# Why does the TDDFT kernel need a pole to describe charge transfer in stretched NaH?

I am looking at a two-electron singlet bond between different open-shell atoms A and B, such as NaH with a frozen sodium core, stretched to a large distance $R$. I expect two charge-transfer excitations, at $I_A-A_B-1/R$ and $I_B-A_A-1/R$, where $I_j$ and $A_j$ are the ionization energy and electron affinity of atom $j$.

But the Kohn–Sham system offers a single HOMO–LUMO transition $q$, and I have read that its frequency $\omega_s$ goes to zero because a step forms in the potential. Where does the step come from? And what must the kernel do for

$$\omega^2=\omega_s^2+4\omega_s\,(q|f_{\rm Hxc}(\omega)|q)$$

to give both energies?

## Answer

The step aligns the two atomic levels, and $\omega_s$ becomes exponentially small. The two excitation energies then force the kernel matrix element to grow as $1/\omega_s$ at those two energies, and the positivity of their spectral weights forces a pole between them.

### Premises

I use Hartree atomic units, fixed nuclei, real orbitals and spin-restricted Kohn–Sham theory. The results hold for large $R$ under four premises.

1. Each atom has one active electron outside an inert core. The normalized, positive atomic orbitals $a$ and $b$ obey $(-\tfrac12\nabla^2+v_A)a=-I_Aa$ and $(-\tfrac12\nabla^2+v_B)b=-I_Bb$, with potentials that vanish at infinity. The labels are chosen so that $I_B>I_A$. The orbitals decay exponentially with constants $\kappa_j=\sqrt{2I_j}$, and $|\nabla\ln(b/a)|\le G$ for some $G$ independent of $R$.
2. The ground state is the covalent singlet, with spatial part proportional to $a(1)b(2)+b(1)a(2)$. Overlap terms are dropped from its density, so $n=a^2+b^2$, and the neutral atoms have no interaction energy.
3. The ionic singlets A⁺B⁻ and A⁻B⁺ are discrete levels, uncoupled from other excited states and from the continuum. The ions attract as point charges. The transition densities from the ground state to these two levels are nonzero, however small.
4. The Kohn–Sham response is truncated to the HOMO–LUMO transition, and this truncated theory is required to reproduce the two ionic levels.

Moving an electron from A to B costs $I_A$, returns $A_B$ and leaves two ions with energy $-1/R$. The reverse transfer follows by exchanging the labels:

$$\omega_1=I_A-A_B-\frac1R,\qquad \omega_2=I_B-A_A-\frac1R. \tag{1}$$

I take $0<\omega_1<\omega_2$.

### 1. The step in the potential

Both electrons occupy the Kohn–Sham orbital $\phi_0=\sqrt{n/2}$, with eigenvalue $\varepsilon_0$. With $s=\sqrt n$, its Schrödinger equation can be solved for the potential:

$$v_s=\varepsilon_0+\frac{\nabla^2s}{2s}.$$

Define an angle $\theta(\mathbf r)$ between $0$ and $\pi/2$ by $a=s\cos\theta$ and $b=s\sin\theta$. Differentiating twice gives

$$\nabla^2a=\cos\theta\,(\nabla^2s-s|\nabla\theta|^2)-\sin\theta\,(2\nabla s\cdot\nabla\theta+s\nabla^2\theta),$$

$$\nabla^2b=\sin\theta\,(\nabla^2s-s|\nabla\theta|^2)+\cos\theta\,(2\nabla s\cdot\nabla\theta+s\nabla^2\theta).$$

Multiply the first by $\cos\theta$ and the second by $\sin\theta$, and add. The last brackets cancel. Premise 1 gives $\nabla^2a=2(v_A+I_A)a$ and likewise for $b$, so

$$v_s=\varepsilon_0+(v_A+I_A)\cos^2\theta+(v_B+I_B)\sin^2\theta+\tfrac12|\nabla\theta|^2 .$$

Differentiating $\ln\tan\theta=\ln(b/a)$ gives

$$\nabla\theta=\tfrac12\sin2\theta\;\nabla\ln(b/a), \tag{2}$$

so $\nabla\theta$ tends to zero wherever one orbital dominates. Far from the molecule $a$ dominates, because $\kappa_A<\kappa_B$. There $\theta\to0$, and the convention $v_s(\infty)=0$ fixes $\varepsilon_0=-I_A$. Hence

$$\boxed{v_s=v_A\cos^2\theta+v_B\sin^2\theta+(I_B-I_A)\sin^2\theta+\tfrac12|\nabla\theta|^2} \tag{3}$$

Now let $R\to\infty$. At a fixed distance from A, $\theta\to0$ and $v_s\to v_A$. At a fixed distance from B, $\theta\to\pi/2$ and $v_s\to v_B+I_B-I_A$.

The well of B is therefore lifted by a **step of height $I_B-I_A$**. Its level moves from $-I_B$ to $-I_A$, into alignment with the level of A.

### 2. The Kohn–Sham gap

Let $\phi_1$ be the LUMO and $\omega_s=\varepsilon_1-\varepsilon_0$, which is positive because the nodeless ground orbital is nondegenerate. For a trial orbital $u\phi_0$, integration by parts with $\hat h_s\phi_0=\varepsilon_0\phi_0$, where $\hat h_s=-\tfrac12\nabla^2+v_s$, gives

$$\langle u\phi_0|\hat h_s-\varepsilon_0|u\phi_0\rangle=\tfrac12\int\phi_0^2\,|\nabla u|^2\,d^3r .$$

The trial orbital is orthogonal to $\phi_0$ if $\int nu\,d^3r=0$. In that case the variational principle states

$$\omega_s\le\frac{\int n|\nabla u|^2\,d^3r}{2\int nu^2\,d^3r}.$$

Choose $u=\cos2\theta$, an antibonding combination with opposite signs on the two atoms. Then $nu=a^2-b^2$, which integrates to zero as required. Define

$$J=\int\frac{a^2b^2}{a^2+b^2}\,d^3r=\frac14\int n\sin^22\theta\,d^3r .$$

In the denominator, $\int nu^2\,d^3r=2-4J$. By (2), $|\nabla u|\le G\sin^22\theta\le G\sin2\theta$, so the numerator is at most $4G^2J$. Therefore

$$\omega_s\le\frac{G^2J}{1-2J}. \tag{4}$$

To evaluate this, I model the atomic densities as pure exponentials with the decay constants of premise 1: $a^2=(\kappa_A^3/\pi)e^{-2\kappa_Ar_A}$ and likewise for $b^2$, where $r_j$ is the distance from nucleus $j$. Then $G=\kappa_A+\kappa_B$.

Cut space with a plane normal to the bond, at distance $d$ from A. The integrand of $J$ is smaller than both $a^2$ and $b^2$, so bound it by $a^2$ on B's side and by $b^2$ on A's side. A sphere of radius $r$ about A has area $2\pi r(r-d)$ beyond the plane, so the weight of $a^2$ there is

$$\int_d^\infty2\pi r(r-d)\,\frac{\kappa_A^3}{\pi}e^{-2\kappa_Ar}\,dr=\tfrac12(1+\kappa_Ad)\,e^{-2\kappa_Ad}.$$

The weight of $b^2$ has the same form with $\kappa_B(R-d)$ in place of $\kappa_Ad$. Choosing $\kappa_Ad=\kappa_B(R-d)$ makes the two equal, and

$$J\le J_0=\left(1+\frac{\kappa R}{2}\right)e^{-\kappa R},\qquad\kappa=\frac{2\kappa_A\kappa_B}{\kappa_A+\kappa_B}.$$

The right side of (4) increases with $J$. For $J_0<1/2$ it follows that

$$\boxed{\omega_s\le\Omega=\frac{(\kappa_A+\kappa_B)^2J_0}{1-2J_0}} \tag{5}$$

Up to a factor linear in $R$, the gap closes at least as fast as $e^{-\kappa R}$, while $\omega_1$ and $\omega_2$ tend to nonzero constants.

### 3. The kernel scales as $1/\omega_s$ at the two excitation energies

Define the response function by $\delta n=\chi\,\delta v$, at real frequencies away from its poles. With $q(\mathbf r)=\phi_0\phi_1$, premise 4 gives $\chi_s=X_s(\omega)\,q(\mathbf r)q(\mathbf r')$, where

$$X_s=2\left[\frac1{\omega-\omega_s}-\frac1{\omega+\omega_s}\right]=\frac{4\omega_s}{\omega^2-\omega_s^2}.$$

The factor 2 counts the spins. Abbreviate the matrix element of the Hartree-exchange-correlation kernel as

$$K(\omega)=(q|f_{\rm Hxc}(\omega)|q)=\iint q(\mathbf r)\,f_{\rm Hxc}(\mathbf r,\mathbf r',\omega)\,q(\mathbf r')\,d^3r\,d^3r'.$$

The Dyson equation $\chi=\chi_s+\chi_sf_{\rm Hxc}\chi$ is solved by $\chi=X(\omega)\,q(\mathbf r)q(\mathbf r')$ with $X=X_s+X_sKX$, that is,

$$X=\frac{4\omega_s}{\omega^2-\omega_s^2-4\omega_sK(\omega)}. \tag{6}$$

The zeros of the denominator are the solutions of your equation. Requiring $\omega_1$ and $\omega_2$ to be among them gives

$$\boxed{K(\omega_k)=\frac{\omega_k^2-\omega_s^2}{4\omega_s}\simeq\frac{\omega_k^2}{4\omega_s}},\qquad k=1,2. \tag{7}$$

By (5), these two values grow at least exponentially with $R$, up to the linear factor. A kernel that stayed bounded would instead give $\omega\to0$. The two values also differ, so a frequency-independent kernel cannot supply both.

### 4. The kernel has a pole

The Lehmann representation of the response, with real transition densities $\rho_k$, is

$$\chi=\sum_k\frac{2\omega_k\,\rho_k(\mathbf r)\rho_k(\mathbf r')}{\omega^2-\omega_k^2}.$$

Under premise 4, $\rho_k=m_kq$, and premise 3 makes $m_k$ nonzero. The weights $w_k=\omega_km_k^2/(2\omega_s)$ are therefore **positive**. With $W=w_1+w_2$,

$$X=4\omega_s\left[\frac{w_1}{\omega^2-\omega_1^2}+\frac{w_2}{\omega^2-\omega_2^2}\right]=\frac{4\omega_sW\,(\omega^2-\omega_p^2)}{(\omega^2-\omega_1^2)(\omega^2-\omega_2^2)}, \tag{8}$$

$$\omega_p^2=\frac{w_1\omega_2^2+w_2\omega_1^2}{W}.$$

This is an average of $\omega_1^2$ and $\omega_2^2$ with positive weights, so $X$ has a zero at $\omega_1<\omega_p<\omega_2$. Equating (6) and (8) gives

$$4\omega_sK=\omega^2-\omega_s^2-\frac{(\omega^2-\omega_1^2)(\omega^2-\omega_2^2)}{W(\omega^2-\omega_p^2)}.$$

Polynomial division in $\omega^2$ turns this into

$$\boxed{K(\omega)=\frac1{4\omega_s}\left[\Big(1-\frac1W\Big)\omega^2-\omega_s^2+\frac1W\left(C+\frac{D}{\omega^2-\omega_p^2}\right)\right]} \tag{9}$$

with

$$C=\omega_1^2+\omega_2^2-\omega_p^2,\qquad D=(\omega_p^2-\omega_1^2)(\omega_2^2-\omega_p^2).$$

Since $D>0$, **$K$ has a simple pole between the two charge-transfer energies**. The Hartree kernel $1/|\mathbf r-\mathbf r'|$ is independent of frequency, so the pole belongs to $f_{\rm xc}$.

Equation (9) reproduces (1) for any positive $w_1$ and $w_2$, so the energies leave the position and strength of the pole open. Two further assumptions fix them.

- If $K$ stays bounded as $\omega\to\infty$, the $\omega^2$ term must vanish, and $W=1$.
- If the two transition densities have equal magnitude, then $w_k\propto\omega_k$, and $\omega_p^2=\omega_1\omega_2$.

With both assumptions,

$$K(\omega)=\frac1{4\omega_s}\left[\omega_1^2-\omega_1\omega_2+\omega_2^2-\omega_s^2+\frac{\omega_1\omega_2(\omega_2-\omega_1)^2}{\omega^2-\omega_1\omega_2}\right]. \tag{10}$$

Here the constant background and the pole strength both scale as $1/\omega_s$ for large $R$.

### 5. Numbers for a model of NaH

Let A stand for sodium and B for hydrogen. I assume the round model parameters $I_A$ = 5 eV, $A_A$ = 0.5 eV, $I_B$ = 13.5 eV and $A_B$ = 0.75 eV, together with the exponential densities and the kernel (10). The results are those of this model. The separation is $R$ = 10 Å.

The decay constants are $\kappa_A$ = 0.606, $\kappa_B$ = 0.996 and $\kappa$ = 0.754, in inverse bohr. The step term in (3) reaches half its height where $a=b$. Between the nuclei this happens on the axis at the distance

$$z_{1/2}=\frac{2\kappa_BR+3\ln(\kappa_A/\kappa_B)}{2(\kappa_A+\kappa_B)}$$

from A. Because (7) decreases with $\omega_s$, the upper bound (5) gives lower bounds on the kernel.

The step rises from zero on the sodium side to $I_B-I_A$ = 8.50 eV on the hydrogen side, in a narrow region around $z_{1/2}$ where the density passes from $a^2$ to $b^2$. The figure shows the last two terms of (3) and their sum along the bond, from Na at $z=0$ to H at $z=R$ = 10 Å. The term $\tfrac12|\nabla\theta|^2$ adds a peak of 8.73 eV at $z_{1/2}$ but is negligible at both nuclei, so the step alone aligns the two levels.

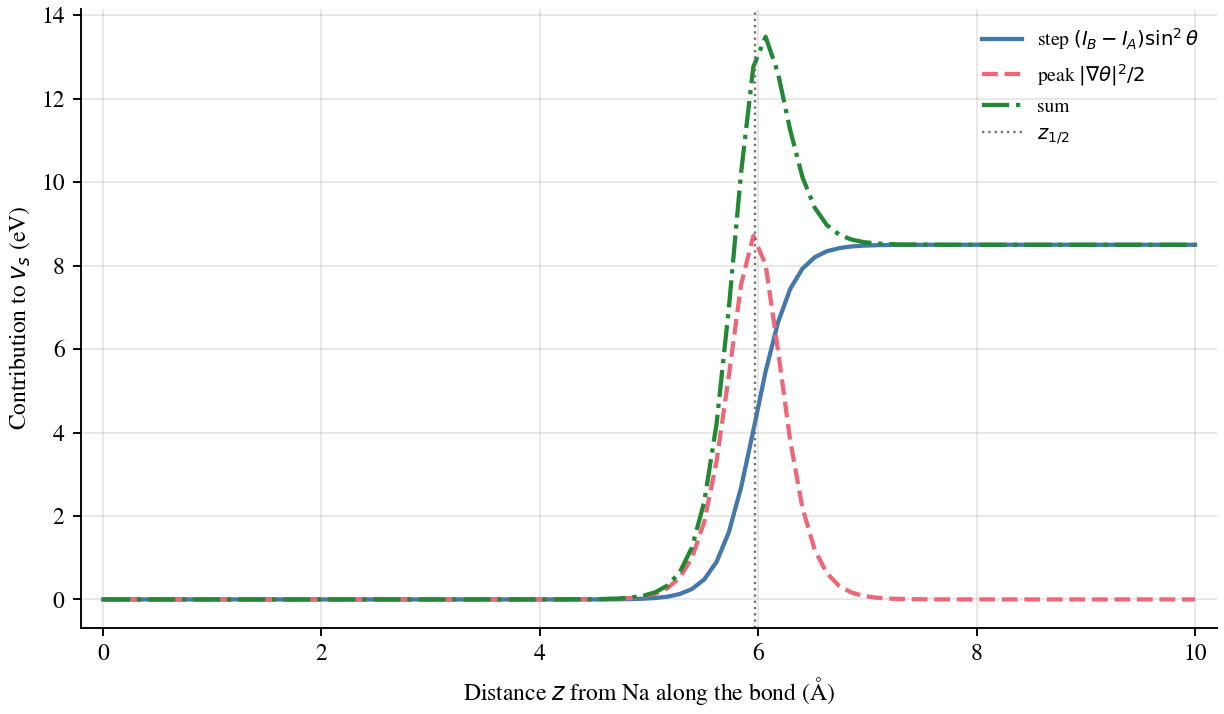

| Quantity | Value |
|---|---|
| Step height $I_B-I_A$ | 8.50 eV |
| Step position $z_{1/2}$ | 5.97 Å |
| Upper bound $\Omega$ on $\omega_s$ | 0.370 meV |
| $\omega_1$ (Na⁺H⁻) | 2.81 eV |
| $\omega_2$ (Na⁻H⁺) | 11.56 eV |
| Pole $\omega_p$ | 5.70 eV |
| Lower bound on $K(\omega_1)$ | 5300 eV |
| Lower bound on $K(\omega_2)$ | 9.0 × 10⁴ eV |

The level $\omega_2$ lies above $I_A$, so it is discrete by virtue of premise 3.

When (10) is inserted into your equation, $\omega_s$ cancels and leaves $\omega^2=C+D/(\omega^2-\omega_p^2)$, with $C$ = 109 eV² and $D$ = 2490 eV⁴. Its positive roots are 2.81 eV and 11.56 eV. These are the two charge-transfer energies, one on each side of the pole, and both are more than a thousand times the Kohn–Sham gap.